Subject: escape through a fluctuating tilt bottleneck

Dear colleague,

Suppose that a carrier in SrTiO₃ can leave its site when an octahedral tilt opens the way, and that the tilt wanders slowly. The survival probability of the carrier then has a closed form. I derive it below from stated premises, extract the long-time rate and its limits, and finish with numbers for a model at your temperature.

PREMISES

1. One local tilt coordinate r, measured as an oxygen displacement and taken with its sign, gates the hop. It is harmonic with stiffness χ > 0 and overdamped with friction ζ:

ζ dr/dt = −χ r + ξ(t),  ⟨ξ(t)ξ(t′)⟩ = 2ζ k_B T δ(t − t′).

Here ξ is Gaussian noise of zero mean, T is the temperature and k_B is Boltzmann's constant. This makes r an Ornstein–Uhlenbeck variable with relaxation rate λ and equilibrium variance θ,

λ = χ/ζ,  θ = k_B T/χ.

2. The transfer amplitude is proportional to r, and the hopping rate is proportional to the square of the amplitude at the same instant. The rate is therefore k r², where k > 0 has the dimension 1/(time × length²) and does not depend on r.

3. The hop is irreversible, and the waiting carrier does not alter the motion of r.

4. At t = 0 the carrier is present with certainty and r has its equilibrium distribution

ρ_eq(r) = (2πθ)^(−1/2) exp(−r²/2θ).

Let ρ(r,t) dr be the probability that the carrier is still on its site and that the tilt lies between r and r + dr. The Fokker–Planck equation of premise 1, with the loss of premise 2, reads

∂ρ/∂t = λθ ∂²ρ/∂r² + λ ∂(rρ)/∂r − k r² ρ.  (1)

This is an Agmon–Hopfield equation: diffusion in a potential, with a first-order sink that depends on the coordinate. The quantity we want is the survival probability S(t) = ∫ρ dr, taken over all r, with S(0) = 1.

STEP 1: THE SURVIVORS STAY GAUSSIAN

The drift is linear in r and the sink is quadratic, so I try a Gaussian with a time-dependent variance v(t):

ρ(r,t) = S(t) (2πv)^(−1/2) exp(−r²/2v),  v(0) = θ.  (2)

Write a dot for d/dt. Dividing each term of (1) by ρ gives

left side: Ṡ/S − v̇/(2v) + r² v̇/(2v²),
diffusion: λθ (r²/v² − 1/v),
drift: λ (1 − r²/v),
sink: −k r².

Equation (1) must hold for every r, so the coefficients of r² and of r⁰ must match separately. The r² terms, multiplied by 2v², give

v̇ = 2λ(θ − v) − 2k v².  (3)

The r⁰ terms give Ṡ/S = v̇/(2v) − λθ/v + λ. Inserting (3) cancels the terms in λ and leaves

Ṡ = −k v S.  (4)

Equation (4) says that the instantaneous loss rate is k times the mean square tilt among the survivors. In (3), the first term restores that mean square to θ, and the second records that widely tilted sites lose their carriers first.

STEP 2: LINEARISING THE VARIANCE EQUATION

Equation (3) is a Riccati equation. Introduce u(t) through

v = u̇/(2k u),  u(0) = 1.  (5)

Then v̇ = ü/(2ku) − 2k v². Substituting this into (3) removes the quadratic term, and multiplication by 2ku yields

ü + 2λ u̇ − 4kθλ u = 0,  u̇(0) = 2kθ.  (6)

The initial slope follows from v(0) = θ. Equation (4) becomes Ṡ/S = −u̇/(2u), which integrates with S(0) = u(0) = 1 to

S(t) = u(t)^(−1/2).  (7)

The whole problem has become a linear equation with constant coefficients. A trial solution exp(pt) requires p² + 2λp − 4kθλ = 0, so p = −λ ± λs with

s = √(1 + 4kθ/λ) > 1.  (8)

The solution with u(0) = 1 has the form u = e^(−λt)[cosh(λst) + B sinh(λst)]. Its initial slope is −λ + λsB, which must equal 2kθ. Since (8) gives 2kθ = λ(s² − 1)/2, we find B = (1 + s²)/(2s). Therefore

S(t) = e^(λt/2) [cosh(λst) + ((1 + s²)/(2s)) sinh(λst)]^(−1/2).  (9)

Differentiating u and using (5) gives the variance of the survivors:

v(t) = θ [cosh(λst) + (1/s) sinh(λst)] / [cosh(λst) + ((1 + s²)/(2s)) sinh(λst)].  (10)

Because (1 + s²)/(2s) > 1/s for s > 1, equation (10) gives 0 < v ≤ θ at all t ≥ 0. With T̃ = tanh(λst), the ratio v/θ is (1 + T̃/s)/(1 + B T̃). Its derivative with respect to T̃ has the sign of 1/s − B, which is negative. The variance thus falls monotonically from θ.

STEP 3: THE GAUSSIAN IS THE SOLUTION

We have found a solution of (1) with the right initial condition. To see that no second one exists, let w be the difference of two solutions with the same initial condition, and set f = w/ρ_eq. I consider solutions for which ∫w²/ρ_eq dr is finite and the boundary terms at r = ±∞ vanish. Since ρ_eq ∂f/∂r = ∂w/∂r + r w/θ, equation (1) for w can be written

∂w/∂t = λθ ∂(ρ_eq ∂f/∂r)/∂r − k r² w.

Multiply by 2f and integrate by parts:

(d/dt) ∫ w²/ρ_eq dr = −2λθ ∫ ρ_eq (∂f/∂r)² dr − 2k ∫ r² w²/ρ_eq dr ≤ 0.

The integral on the left starts at zero, cannot be negative and cannot grow, so w = 0. The Gaussian (2) belongs to this class because v ≤ θ keeps ρ/ρ_eq bounded in r. Equation (9) is therefore the survival probability under the four premises.

STEP 4: THE LONG-TIME RATE

Writing the hyperbolic functions in (9) as exponentials gives

u(t) = [(s + 1)² e^(λ(s−1)t) − (s − 1)² e^(−λ(s+1)t)]/(4s).  (11)

The second exponential is smaller than the first by the factor e^(−2λst). For λst ≫ 1,

S(t) → A e^(−Γt),  A = 2√s/(1 + s),  (12)

Γ = (λ/2)[√(1 + 4kθ/λ) − 1].  (13)

This is the long-time decay rate. The same number follows from (10), whose limit is v(∞) = 2θ/(1 + s). Multiplication by k gives 2kθ/(1 + s), and the identity 4kθ = λ(s² − 1) turns this into λ(s − 1)/2 = Γ. The tail rate is the hopping rate averaged over the narrowed distribution of the survivors.

STEP 5: THREE LIMITS

Fast tilt. Let λ → ∞ at fixed kθ. Expanding the root in kθ/λ gives

Γ = kθ (1 − kθ/λ + …) → kθ.

Here s → 1 and A → 1, so S(t) → exp(−kθt). The tilt replenishes its wide excursions faster than the hop removes them, and the carrier sees the equilibrium average of k r².

Slow tilt. Rewrite (13) as

Γ = √(kθλ + λ²/4) − λ/2.  (14)

For λ ≪ kθ the leading term is

Γ → √(kθλ).

At fixed θ the decay rate is now proportional to the square root of the sink strength k and to the square root of the relaxation rate λ.

Frozen tilt. Let λ → 0 at fixed t. Equation (6) reduces to ü = 0, so u = 1 + 2kθt and

S(t) = (1 + 2kθt)^(−1/2).  (15)

The direct average of exp(−k r² t) over ρ_eq gives the same expression, since each carrier then keeps its initial tilt.

The last two limits concern different times, and (9) shows how they join. For λ ≪ kθ define x = 2√(kθλ) t. At fixed x we have λt → 0, λst → x and B → √(kθ/λ) = 2kθt/x, to leading order in λ/kθ. Hence

u ≈ cosh x + 2kθt (sinh x)/x.  (16)

For x ≪ 1 this is the frozen law (15). For x ≫ 1 it gives the exponential tail with rate √(kθλ). The tail amplitude is A → √2 (λ/kθ)^(1/4), which vanishes as the tilt freezes. This is how a power law at fixed time and an exponential at long time can both be correct.

STEP 6: FRICTION AND SOFTENING

Vary the friction at fixed χ, k and T. Then θ is constant and λ is proportional to 1/ζ. Differentiating (8) gives λ ds/dλ = −(s² − 1)/(2s), and with Γ = λ(s − 1)/2 we obtain

d ln Γ/d ln λ = 1 − (s + 1)/(2s) = (s − 1)/(2s).

Locally, therefore,

Γ ∝ ζ^(−α),  α = (s − 1)/(2s).  (17)

The exponent α runs from 0 for a fast tilt to 1/2 for a slow one. If ζ is proportional to a viscosity η, the slow limit is the law Γ ∝ η^(−1/2).

Now soften the mode instead: lower χ at fixed ζ, k and T. Both λ and θ change, but their product λθ = k_B T/ζ does not contain χ. Equation (14) becomes

Γ = √(k k_B T/ζ + λ²/4) − λ/2,  λ = χ/ζ.  (18)

Its derivative with respect to λ at fixed ζ is λ/(4√(k k_B T/ζ + λ²/4)) − 1/2, which is negative. Softening therefore raises Γ, but as χ → 0 the rate approaches the finite value √(k k_B T/ζ). The equilibrium average kθ = k k_B T/χ diverges in the same limit. An estimate by the average hopping rate would thus predict a divergence that the tilt dynamics of this model removes.

NUMERICAL ILLUSTRATION: A TILT-GATED HOP AT YOUR TEMPERATURE

Take T = 105 K. The dynamical parameters are assumed values of a model: stiffness χ = 1 eV/Å², relaxation rate λ = 10⁹ s⁻¹ and sink strength k = 10¹² s⁻¹ Å⁻². The rates below are consequences of these assumptions and are not measured properties of SrTiO₃.

The variance is θ = k_B T/χ = 0.00905 Å², which is a root-mean-square displacement of 0.0951 Å. To express it as an angle φ, I set r = aφ/2, the arc traced by an oxygen at distance a/2 from the centre of its octahedron. For a I use the room-temperature lattice constant of cubic SrTiO₃, 3.905 Å (compiled value, Zhang 2017), and assume that it may stand for the length at 105 K. The root-mean-square tilt is then 2.79°.

The average hopping rate is kθ = 9.05 × 10⁹ s⁻¹. With (8) this gives s = 6.10, and the long-time rate (13) is

Γ = 2.55 × 10⁹ s⁻¹.

The slow-tilt formula √(kθλ) gives 3.01 × 10⁹ s⁻¹. Both limiting expressions lie above Γ, and the local friction exponent (17) is α = 0.418.

The survival curve shows the two regimes:

At t = 0.05 ns, equation (9) gives S = 0.722, and the frozen law (15) gives 0.725.

At t = 1 ns, equation (9) gives S = 0.0544, and the tail (12), with A = 0.696, gives 0.0544. The frozen law would give 0.229, and exp(−kθt) would give 1.2 × 10⁻⁴.

The survival probability S is plotted on a logarithmic scale against time, with T = 105 K, χ = 1 eV/Å², λ = 10⁹ s⁻¹ and k = 10¹² s⁻¹ Å⁻² held fixed. The full result (9) first follows the frozen law (15), then drops below it and joins the straight line of the exponential tail (12).

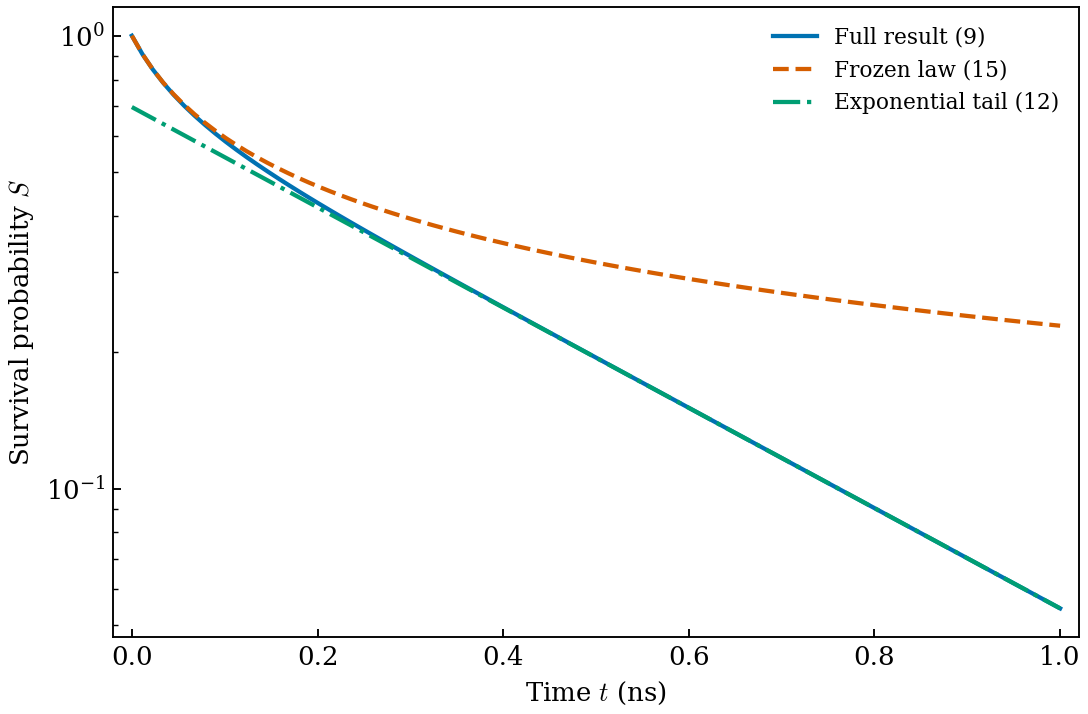

Among the long-time survivors the root-mean-square tilt has narrowed from 2.79° to 1.48°, by v(∞) = 2θ/(1 + s).

Finally, halve the stiffness and keep the friction, k and T. The average rate kθ doubles, whereas Γ rises to 2.77 × 10⁹ s⁻¹, a factor of 1.09. The ceiling for complete softening, √(k k_B T/ζ), is 3.01 × 10⁹ s⁻¹ in this model.